# Reading the defect energetics of a chalcogenide glass from its frozen pair density

A valence alternation pair consists of a threefold-coordinated chalcogen atom with positive charge, $C_3^+$, and a singly coordinated one with negative charge, $C_1^-$. It forms from two normal, twofold-coordinated atoms:

$$2C_2^0 \rightleftharpoons C_3^+ + C_1^- .$$

The task is to infer the energy of this reaction, the density of sites that take part, and the separation of the charges in a close pair.

## Problem

A model glass layer of the As$_2$Se$_3$ kind is cooled at five different rates. The reaction keeps equilibrium down to a freezing temperature $T_g$, which depends on the rate, and stops there. The table lists the density $N$ of isolated pairs, meaning the density of isolated $C_3^+$, which equals that of isolated $C_1^-$. All readings were made for this exercise and rounded as data are.

| $T_g$ (K) | $N$ (cm$^{-3}$) |
|---|---|
| 430 | 1.09 × 10¹⁷ |
| 440 | 1.38 × 10¹⁷ |
| 450 | 1.84 × 10¹⁷ |
| 460 | 2.39 × 10¹⁷ |
| 470 | 2.94 × 10¹⁷ |

In the sample frozen at 450 K, the density of intimate pairs, whose two charges sit at a fixed short distance $r$, is $N_I$ = 1.83 × 10¹⁶ cm$^{-3}$. Each density has an independent relative standard error $\sigma$ of 3 percent. The temperatures are taken as free of error. The relative permittivity is assumed to be $\varepsilon_r$ = 10.

Find the pair energy $E$, the site density $N_0$ and the distance $r$, with their standard errors.

## Model

Let $E$ be the energy needed to make one pair with its members far apart. It is taken as independent of temperature, and vibrational entropy changes are left out. Defects are dilute, and isolated ones do not interact.

Placing $NV$ identical defects on $N_0V$ sites in a volume $V$ gives $(N_0V)^{NV}/(NV)!$ arrangements. By Stirling's formula the entropy per volume is $kN[\ln(N_0/N)+1]$. The two members of an isolated pair are placed independently, so this entropy counts twice:

$$f = NE - 2kT_gN\left[\ln\frac{N_0}{N}+1\right].$$

Setting $\partial f/\partial N=0$ gives $E=2kT_g\ln(N_0/N)$, or

$$N=N_0\,e^{-E/2kT_g}.$$

An intimate pair is placed as one object. With one allowed arrangement per site, its entropy counts once, and

$$N_I=N_0\,e^{-E_I/kT_g},\qquad E_I=E-E_C,\qquad E_C=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.$$

Here $E_C$ is the work that separates two opposite point charges from $r$ to infinity in a uniform dielectric.

## Inversion

Define $x=1/kT_g$ and $y=\ln(N/n_1)$ with $n_1=1$ cm$^{-3}$. The model becomes a straight line:

$$y=a-bx,\qquad a=\ln(N_0/n_1),\qquad b=E/2.$$

For $n=5$ readings with equal errors in $y$, least squares gives

$$b=-\frac{\sum(x_i-\bar x)(y_i-\bar y)}{S},\qquad a=\bar y+b\bar x,\qquad S=\sum(x_i-\bar x)^2 .$$

The data yield $\bar x$ = 25.81 eV$^{-1}$, $S$ = 3.30 eV$^{-2}$ and $b$ = 0.441 eV. Hence

- $E=2b$ = 0.88 eV,
- $N_0=n_1e^a$ = 1.6 × 10²² cm$^{-3}$.

The largest ratio $N/N_0$ in the table is 1.8 × 10⁻⁵, in keeping with the dilute premise.

The least-squares fit of $y=a-bx$ is plotted against $x=1/kT_g$ together with the five readings, with $a$ and $b$ held at their fitted values. The readings lie close to the line, which falls with increasing $x$ at the slope $-b=-E/2$.

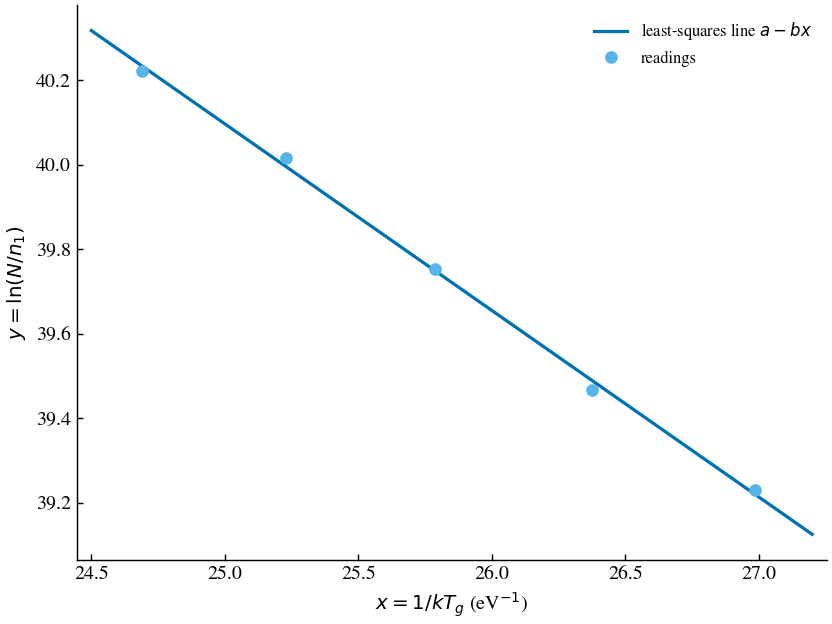

The intimate pairs supply the third parameter. Let $x_*$ be the value of $x$ at 450 K and $y_I=\ln(N_I/n_1)$. Then $y_I=a-(2b-E_C)x_*$, so

$$E_C=2b+\frac{y_I-a}{x_*}.$$

This gives $E_C$ = 0.352 eV, and from the Coulomb formula $r$ = 0.41 nm. The distance rests on the assumed permittivity.

## How the errors carry through

To first order, a relative error in $N$ is an absolute error in $y$. Each $y_i$ therefore has standard error $\sigma$. Since $b$ is a weighted sum of the $y_i$ with weights $-(x_i-\bar x)/S$,

$$\sigma_b=\frac{\sigma}{\sqrt S},\qquad \sigma_E=2\sigma_b .$$

These weights add up to zero, so $b$ and $\bar y$ are uncorrelated. With $a=\bar y+b\bar x$,

$$\sigma_a=\sqrt{\frac{\sigma^2}{n}+\bar x^2\sigma_b^2}.$$

For $E_C$, the correlation between $a$ and $b$ must be kept. Substituting for $a$ leaves independent terms:

$$E_C=\left(2-\frac{\bar x}{x_*}\right)b+\frac{y_I-\bar y}{x_*},$$

$$\sigma_C=\sqrt{\left(2-\frac{\bar x}{x_*}\right)^2\sigma_b^2+\frac{\sigma^2}{x_*^2}\left(1+\frac1n\right)}.$$

Because $r\propto1/(\varepsilon_rE_C)$, its error at fixed permittivity is $\sigma_r=r\,\sigma_C/E_C$. A small fractional error in $\varepsilon_r$ changes $r$ by the same fraction with opposite sign.

| Parameter | Estimate | Standard error |
|---|---|---|
| $E$ (eV) | 0.88 | 0.03 |
| $N_0$ (cm$^{-3}$) | 1.6 × 10²² | factor 1.5 |
| $E_C$ (eV) | 0.352 | 0.017 |
| $r$ (nm) | 0.41 | 0.02 |

The factor for $N_0$ is $e^{\sigma_a}$, because the fit determines its logarithm.

**Consistency.** The residual scatter, $\sqrt{\sum(y_i-a+bx_i)^2/(n-2)}$, is 2.0 percent. It is below the stated reading error, so the data give no reason to reject the line.

**Calibration.** Suppose all densities, $N_I$ included, are too high by a common factor $\lambda$. Then $a$ and $y_I$ both rise by $\ln\lambda$, while $b$ stays the same. The inferred $N_0$ is too high by $\lambda$, but $E$, $E_C$ and $r$ are unchanged.

**What an independent site density would buy.** If $N_0$ were known without error, one reading would suffice: $E=2kT_g\ln(N_0/N)$ has the error $2kT_g\sigma$. At 450 K this is 2.3 meV, less than a tenth of $\sigma_E$ from the fit. The narrow range of $x$ is what makes the two-parameter fit so much less precise.

## Using the result: does an additive move the Fermi level?

Add singly charged positive ions of density $A$ before freezing, at 450 K. Let them leave $E$ and $N_0$ unchanged. Write $P$ and $M$ for the densities of isolated $C_3^+$ and $C_1^-$. Intimate pairs stay neutral, and free carriers and neutral defects are left out of the charge balance. Mass action and neutrality then require

$$PM=N^2,\qquad P+A=M .$$

With $M=Ne^u$ and $P=Ne^{-u}$, neutrality gives $u=\sinh^{-1}(A/2N)$.

After freezing, $P+M$ is fixed and neutrality still fixes $M-P$, so $M/P=e^{2u}$ persists. Let the defects still exchange electrons at the measuring temperature $T$. Turning $C_3^+$ into $C_1^-$ takes two electrons, hence $M/P=e^{2\Delta E_F/kT}$, where $\Delta E_F$ is counted from the level at $A=0$. Therefore

$$\Delta E_F=kT\sinh^{-1}\frac{A}{2N}.$$

For $A\le N$ the shift stays below $kT/2$: the defects compensate the additive by changing the balance between $C_3^+$ and $C_1^-$.

Take $A$ = 10¹⁷ cm$^{-3}$ and $T$ = 300 K. The fitted line gives $N$ = 1.83 × 10¹⁷ cm$^{-3}$, and the shift is 7.0 meV. Its error follows by differentiation:

$$\sigma_F=kT\tanh(u)\,\sigma_{\ln N},\qquad \sigma_{\ln N}=\sigma\sqrt{\frac1n+\frac{(x_*-\bar x)^2}{S}} .$$

With correct calibration and $A$ free of error, $\sigma_F$ is 0.09 meV. The prediction is this sharp although $N_0$ is poorly known, because it needs the fitted density inside the measured range and not the intercept at $x=0$.